\section*{Thermal contraction limit of a plasma channel at fixed field}

\textbf{Problem.} The gas in the toroidal channel of a remote plasma source is heated by the discharge and cooled by conduction to the wall. At constant pressure and field the heating power per unit volume is $q=q_w(T/T_w)^m$. Linearize the exponent about the wall temperature, find all steady temperature profiles, and determine the contraction limit, defined as the largest heating strength for which a steady column exists. Find the axis temperature at this limit, and bound the limit of the power law without linearization. Illustrate the results for a model argon channel with $m=6$ at 1 Torr.

\subsection*{Premises}

\begin{enumerate}
\item The channel, of minor radius $R$ and centre-line length $L$, is modelled as a straight circular cylinder. The gas temperature $T$ is steady and depends on the distance $r$ from the axis alone.
\item The pressure $p$ and the root-mean-square electric field $E$ along the channel are uniform and held fixed. The gas is ideal, with number density $N=p/(k_BT)$, where $k_B$ is the Boltzmann constant.
\item At the given $p$ and $E$, the power per unit volume delivered to the gas is a local function of the reduced field $E/N$, proportional to $(E/N)^m$ with a constant $m>1$.
\item Heat is carried by conduction according to Fourier's law, with a constant thermal conductivity $k$. The model contains no flow and no radiation.
\item The gas at $r=R$ has the wall temperature $T_w$. The temperature is positive and twice continuously differentiable up to the axis, where symmetry requires $dT/dr=0$.
\end{enumerate}

By premise 2 the reduced field $E/N=Ek_BT/p$ is proportional to $T$. Premise 3 then gives
\begin{equation}\label{eq:q}
q=q_w\left(\frac{T}{T_w}\right)^m ,
\end{equation}
where $q_w>0$ is the heating at the wall temperature for the given pressure and field. Hotter gas is thinner, has a larger reduced field and is therefore heated more strongly.

\subsection*{Step 1. Heat balance and linearized exponent}

The heat conducted outward through a cylindrical surface of radius $r$ is $-2\pi rk\,dT/dr$ per unit length. In a steady state its increase across a shell of thickness $dr$ equals the heat $2\pi rq\,dr$ released in that shell. Hence
\begin{equation}\label{eq:heat}
\frac{k}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)+q=0 .
\end{equation}
Define the dimensionless radius, temperature rise and heating strength
\begin{equation}\label{eq:scales}
\rho=\frac{r}{R},\qquad
\theta=\frac{m\,(T-T_w)}{T_w},\qquad
\delta=\frac{m\,q_wR^2}{k\,T_w} .
\end{equation}
Then $T/T_w=1+\theta/m$. Insert \eqref{eq:q} into \eqref{eq:heat} and multiply by $mR^2/(kT_w)$. With a prime for $d/d\rho$,
\begin{equation}\label{eq:power}
\frac{1}{\rho}(\rho\theta')'+\delta f(\theta)=0,\qquad
f(\theta)=\left(1+\frac{\theta}{m}\right)^m ,
\end{equation}
with the boundary conditions
\begin{equation}\label{eq:bc}
\theta'(0)=0,\qquad \theta(1)=0 .
\end{equation}

Write the source as $f=\exp[m\ln(1+\theta/m)]$. The exponent vanishes at $\theta=0$ and has unit slope there, so its linearization about the wall temperature is $\theta$. This replacement is a further premise, used in Steps 2 to 5, and defines the \emph{exponential model}:
\begin{equation}\label{eq:exp}
q=q_w\,e^{\theta},\qquad
\frac{1}{\rho}(\rho\theta')'+\delta\,e^{\theta}=0 .
\end{equation}
The boundary conditions remain \eqref{eq:bc}, and $\delta$ is the single parameter of the problem.

\subsection*{Step 2. A first integral}

We determine the contraction limit by finding every solution of \eqref{eq:exp} and \eqref{eq:bc}. Let $\theta$ be any solution and define
\begin{equation}\label{eq:yg}
y=-\rho\,\theta',\qquad g=\delta\rho^2e^{\theta} .
\end{equation}
The function $y$ is proportional to the heat flow per unit length through the radius $\rho$. Multiplying the differential equation in \eqref{eq:exp} by $\rho^2$ gives the first of the following relations, and logarithmic differentiation of $g$ gives the second:
\begin{equation}\label{eq:system}
\rho\,y'=g,\qquad \rho\,g'=g\,(2+\rho\theta')=g\,(2-y) .
\end{equation}
Substitute $g=\rho y'$ on the right of the second relation and divide by $\rho$:
\begin{equation}
g'=(2-y)\,y'=\left(2y-\frac{y^2}{2}\right)' .
\end{equation}
Both $y$ and $g$ vanish on the axis, because $\theta$ and $\theta'$ are finite there. The constant of integration is therefore zero, and
\begin{equation}\label{eq:first}
g=\rho\,y'=\frac{y\,(4-y)}{2} .
\end{equation}
By its definition $g$ is positive for $\rho>0$. Equation \eqref{eq:first} then implies $0<y<4$ on $0<\rho\le1$.

\subsection*{Step 3. The temperature profile}

Since $y(4-y)$ does not vanish for $\rho>0$, the variables in \eqref{eq:first} can be separated:
\begin{equation}
\frac{4\,dy}{y\,(4-y)}=\left(\frac{1}{y}+\frac{1}{4-y}\right)dy=\frac{2\,d\rho}{\rho} .
\end{equation}
Integration gives $y/(4-y)=b\rho^2$ with a constant $b>0$, that is,
\begin{equation}\label{eq:y}
y=\frac{4b\rho^2}{1+b\rho^2},\qquad
\theta'=-\frac{y}{\rho}=-\frac{4b\rho}{1+b\rho^2} .
\end{equation}
Integrate once more, inward from the wall where $\theta=0$:
\begin{equation}\label{eq:profile}
\theta(\rho)=\int_\rho^1\frac{4bs}{1+bs^2}\,ds
=2\ln\frac{1+b}{1+b\rho^2} .
\end{equation}
The temperature falls monotonically from the axis to the wall, and the axis value is
\begin{equation}\label{eq:axis}
\theta_a=\theta(0)=2\ln(1+b) .
\end{equation}

The constant $b$ is fixed by evaluating \eqref{eq:first} at the wall. There \eqref{eq:yg} gives $g=\delta$, while \eqref{eq:y} gives $y=4b/(1+b)$ and $4-y=4/(1+b)$. Thus
\begin{equation}\label{eq:delta}
\delta=\frac{8b}{(1+b)^2} .
\end{equation}
Conversely, the profile \eqref{eq:profile} meets \eqref{eq:bc} and has
\begin{equation}
-\frac{1}{\rho}(\rho\theta')'=\frac{8b}{(1+b\rho^2)^2},\qquad
e^{\theta}=\frac{(1+b)^2}{(1+b\rho^2)^2},
\end{equation}
so it solves \eqref{eq:exp} whenever \eqref{eq:delta} holds. The steady columns of the exponential model therefore correspond one to one to the positive roots $b$ of \eqref{eq:delta}.

\subsection*{Step 4. The contraction limit}

Subtract \eqref{eq:delta} from 2:
\begin{equation}
2-\delta=\frac{2(1+b)^2-8b}{(1+b)^2}=2\left(\frac{1-b}{1+b}\right)^2\ge0 .
\end{equation}
No steady column exists for $\delta>2$, and $\delta=2$ requires $b=1$. For $0<\delta\le2$, equation \eqref{eq:delta} is the quadratic $\delta b^2-(8-2\delta)b+\delta=0$, with the roots
\begin{equation}\label{eq:roots}
b_\pm=\frac{4-\delta\pm2\sqrt{4-2\delta}}{\delta},\qquad b_+b_-=1 .
\end{equation}
They are real, and they are positive because their sum and their product are positive. For $\delta<2$ there are thus two columns, a cooler one with $b_-<1$ and a hotter one with $b_+>1$. They merge at $\delta=2$. The exponential model has a steady column if and only if
\begin{equation}\label{eq:limit}
\boxed{\;\frac{m\,q_wR^2}{k\,T_w}\le2\;}
\end{equation}
At the limit $b=1$, so \eqref{eq:axis} gives $\theta_a=\ln4$. Returning to the temperature through \eqref{eq:scales},
\begin{equation}\label{eq:rise}
\boxed{\;T(0)-T_w=\frac{T_w\ln4}{m}\;}
\end{equation}
This rise is independent of $R$, $k$ and $q_w$. Condition \eqref{eq:limit} can be read as a largest wall heating for a given radius, or as a largest radius for a given wall heating:
\begin{equation}\label{eq:crit}
q_c=\frac{2kT_w}{mR^2},\qquad
R_c=\sqrt{\frac{2kT_w}{m\,q_w}}=R\sqrt{\frac{2}{\delta}} .
\end{equation}

The approach to the limit follows from \eqref{eq:axis} and \eqref{eq:delta}. They give $d\theta_a/db=2/(1+b)$ and $d\ln\delta/db=(1-b)/[b(1+b)]$, whose quotient is
\begin{equation}
\frac{d\theta_a}{d\ln\delta}=\frac{2b}{1-b} .
\end{equation}
The cooler column starts from the unheated state, since $b_-\to0$ as $\delta\to0$. Along this branch the axis temperature rises with $\delta$. Its response to a change of $\delta$ diverges as $b\to1$, although the temperature itself stays finite.

The plot below shows the heating strength $\delta$ of the steady columns of the exponential model against their axis value $\theta_a$, from \eqref{eq:axis} and \eqref{eq:delta}. The cooler branch, on the left, and the hotter branch, on the right, meet at the maximum $\delta=2$, $\theta_a=\ln4$, which is the contraction limit. Every smaller positive $\delta$ is reached twice, as the two points show for the value $\delta=1.50$ of the model channel in Step 7.

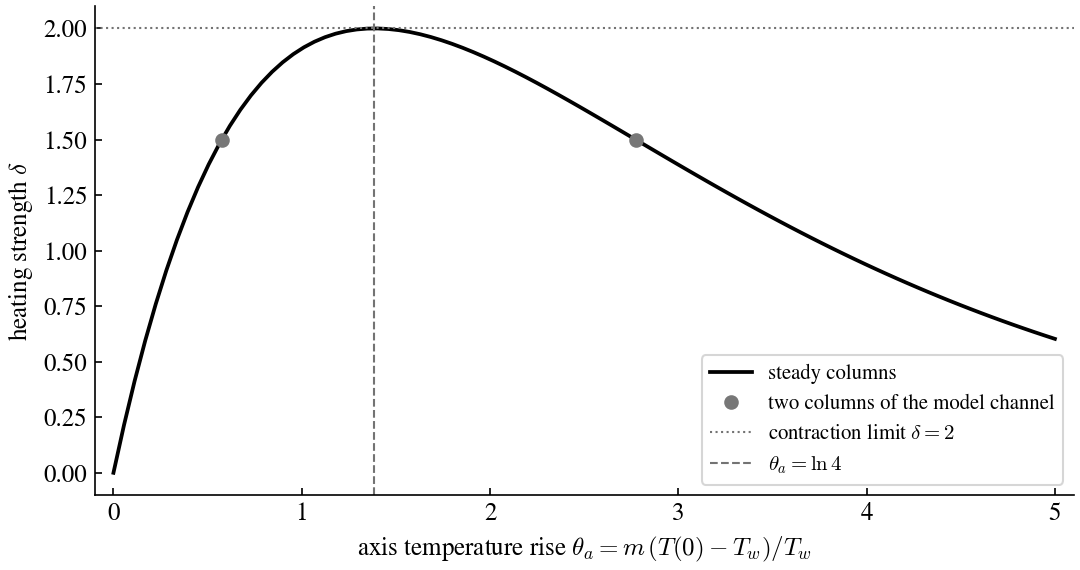

\subsection*{Step 5. Power and width of the heated zone}

By \eqref{eq:yg} and \eqref{eq:system}, $\rho e^{\theta}=y'/\delta$. The heating power per unit length is therefore
\begin{equation}\label{eq:P}
P_\ell=2\pi R^2q_w\int_0^1\rho\,e^{\theta}\,d\rho
=\frac{2\pi kT_w}{m}\,y(1)
=\frac{8\pi kT_w}{m}\,\frac{b}{1+b} ,
\end{equation}
and the whole channel receives the heating power $P_\ell L$. The fraction released inside the radius $\rho$ is
\begin{equation}
\frac{y(\rho)}{y(1)}=\frac{(1+b)\rho^2}{1+b\rho^2} .
\end{equation}
Setting this fraction equal to $1/2$ gives the half-power radius $\rho_{1/2}$, and \eqref{eq:axis} gives the heating on the axis:
\begin{equation}\label{eq:width}
\rho_{1/2}=\frac{1}{\sqrt{2+b}},\qquad
\frac{q(0)}{q_w}=(1+b)^2 .
\end{equation}
The heated zone contracts toward the axis as $b$ grows. Between the unheated state and the limit, $\rho_{1/2}$ falls from $1/\sqrt2$ to $1/\sqrt3$. At the limit the axis is heated four times as strongly as the gas at the wall, and $P_\ell=4\pi kT_w/m$, whatever the radius.

\subsection*{Step 6. Bounds for the power law}

Return to \eqref{eq:power}, and let $\delta_{\rm pl}$ be the supremum of the values of $\delta$ for which it has a solution obeying \eqref{eq:bc}. Two integrations turn this boundary-value problem into
\begin{equation}\label{eq:G}
\theta=\delta\,G[f(\theta)],\qquad
G[h](\rho)=\int_\rho^1\frac{ds}{s}\int_0^s t\,h(t)\,dt .
\end{equation}
The operator $G$ is linear and preserves inequalities between functions. Since $f>0$, every solution is positive for $\rho<1$. Define
\begin{equation}
c=1-\frac1m,\qquad \theta_*=\frac1c,
\end{equation}
so that $1+\theta_*/m=1/c$ and $f(\theta_*)=c^{-m}$.

\emph{Lower bound.} The function $\ln f=m\ln(1+\theta/m)$ is concave and lies below its tangent at $\theta_*$, whose slope is $c$. Hence
\begin{equation}\label{eq:tangent}
f(\theta)\le A\,e^{c\theta},\qquad A=\frac{c^{-m}}{e} .
\end{equation}
Suppose that $\delta Ac\le2$. By Step 4 the exponential model with parameter $\delta Ac$ has a solution $\varphi$. The function $\Theta=\varphi/c$ then satisfies
\begin{equation}
\Theta=\delta\,G[Ae^{c\Theta}]\ge\delta\,G[f(\Theta)] .
\end{equation}
Form the sequence $\theta^{(0)}=0$, $\theta^{(n+1)}=\delta\,G[f(\theta^{(n)})]$. We have $\theta^{(0)}\le\theta^{(1)}$ and $\theta^{(0)}\le\Theta$. Because $f$ is increasing and $G$ preserves inequalities, induction gives $\theta^{(n)}\le\theta^{(n+1)}\le\Theta$ for all $n$. The sequence therefore converges, and by the monotone convergence theorem its limit obeys \eqref{eq:G}. The operator $G$ maps bounded functions to continuous ones, and continuous functions to twice continuously differentiable ones, so the limit is a steady column. Such a column thus exists for all positive $\delta\le2/(Ac)=2e\,c^{m-1}$.

\emph{Upper bound.} The logarithmic derivative of $f/\theta$ is $1/(1+\theta/m)-1/\theta$. It is negative for $0<\theta<\theta_*$ and positive for $\theta>\theta_*$, so $f/\theta$ has its minimum at $\theta_*$:
\begin{equation}\label{eq:line}
f(\theta)\ge c^{1-m}\,\theta .
\end{equation}
Let $j$ be the first positive zero of the Bessel function $J_0$, with the value 2.405. The function $\psi=J_0(j\rho)$ is positive for $\rho<1$, vanishes at the wall, and obeys $(\rho\psi')'=-j^2\rho\psi$. Multiply \eqref{eq:power} by $\rho\psi$ and integrate twice by parts. The boundary terms vanish, on the axis through the factor $\rho$ and at the wall because $\theta=\psi=0$. With \eqref{eq:line},
\begin{equation}
j^2\int_0^1\rho\psi\theta\,d\rho
=\delta\int_0^1\rho\psi f(\theta)\,d\rho
\ge\delta\,c^{1-m}\int_0^1\rho\psi\theta\,d\rho .
\end{equation}
The integral of $\rho\psi\theta$ is positive, so a steady column requires $\delta\le j^2c^{m-1}$.

Together the two bounds read
\begin{equation}\label{eq:bounds}
2e\left(1-\frac1m\right)^{m-1}\le\delta_{\rm pl}\le j^2\left(1-\frac1m\right)^{m-1} .
\end{equation}
The lower bound exceeds 2, because $\ln c^{1-m}=(m-1)\ln[1+1/(m-1)]<1$. Condition \eqref{eq:limit} is thus necessary and sufficient for a steady column in the exponential model, and sufficient for the power law \eqref{eq:q}. The axis rise \eqref{eq:rise} is a result of the exponential model.

\subsection*{Step 7. Numerical illustration}

Take a toroidal argon channel at 1 Torr with $m=6$. The following round values are assumed parameters of a model channel, and the results are those of this model:
\begin{itemize}
\item minor radius $R$ of 1 cm and centre-line length $L$ of 50 cm;
\item wall temperature $T_w$ of 400 K;
\item thermal conductivity $k$ of 0.02 W/(m\,K);
\item field $E$ of 1 V/cm;
\item wall heating $q_w$ of 20 mW/cm$^3$ at this pressure and field.
\end{itemize}

Equation \eqref{eq:scales} gives $\delta=1.50$. This is below 2, so two steady columns exist. By \eqref{eq:crit}, the limit at this radius lies at a wall heating of 26.7 mW/cm$^3$. If pressure, field and $q_w$ are kept instead, the limit is reached by widening the channel to a radius $R_c$ of 1.15 cm. The table follows from \eqref{eq:roots}, \eqref{eq:axis}, \eqref{eq:P} and \eqref{eq:width}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & cooler column & hotter column & limit \\
\hline
channel radius (cm) & 1.00 & 1.00 & 1.15 \\
$b$ & 0.333 & 3 & 1 \\
$T(0)-T_w$ (K) & 38.4 & 185 & 92.4 \\
$q(0)/q_w$ & 1.78 & 16 & 4 \\
$\rho_{1/2}$ & 0.655 & 0.447 & 0.577 \\
$P_\ell$ (W/m) & 8.38 & 25.1 & 16.8 \\
$P_\ell L$ (W) & 4.19 & 12.6 & 8.38 \\
\hline
\end{tabular}
\end{center}

For the power law with this $m$, equation \eqref{eq:bounds} places $\delta_{\rm pl}$ between 2.18 and 2.32, which is between 9.2 and 16 percent above the value 2. At the same $q_w$, its limiting radius $R\sqrt{\delta_{\rm pl}/\delta}$ lies between 1.21 and 1.24 cm.

At the limit of the exponential model the axis is at 492 K, which is 92.4 K above the wall. By premise 2 the gas density on the axis is then $1/(1+\ln4/m)=0.812$ times that at the wall. In the unit $1\ \mathrm{Td}=10^{-21}\ \mathrm{V\,m^2}$, the reduced field rises from 4.14 Td at the wall to 5.10 Td on the axis.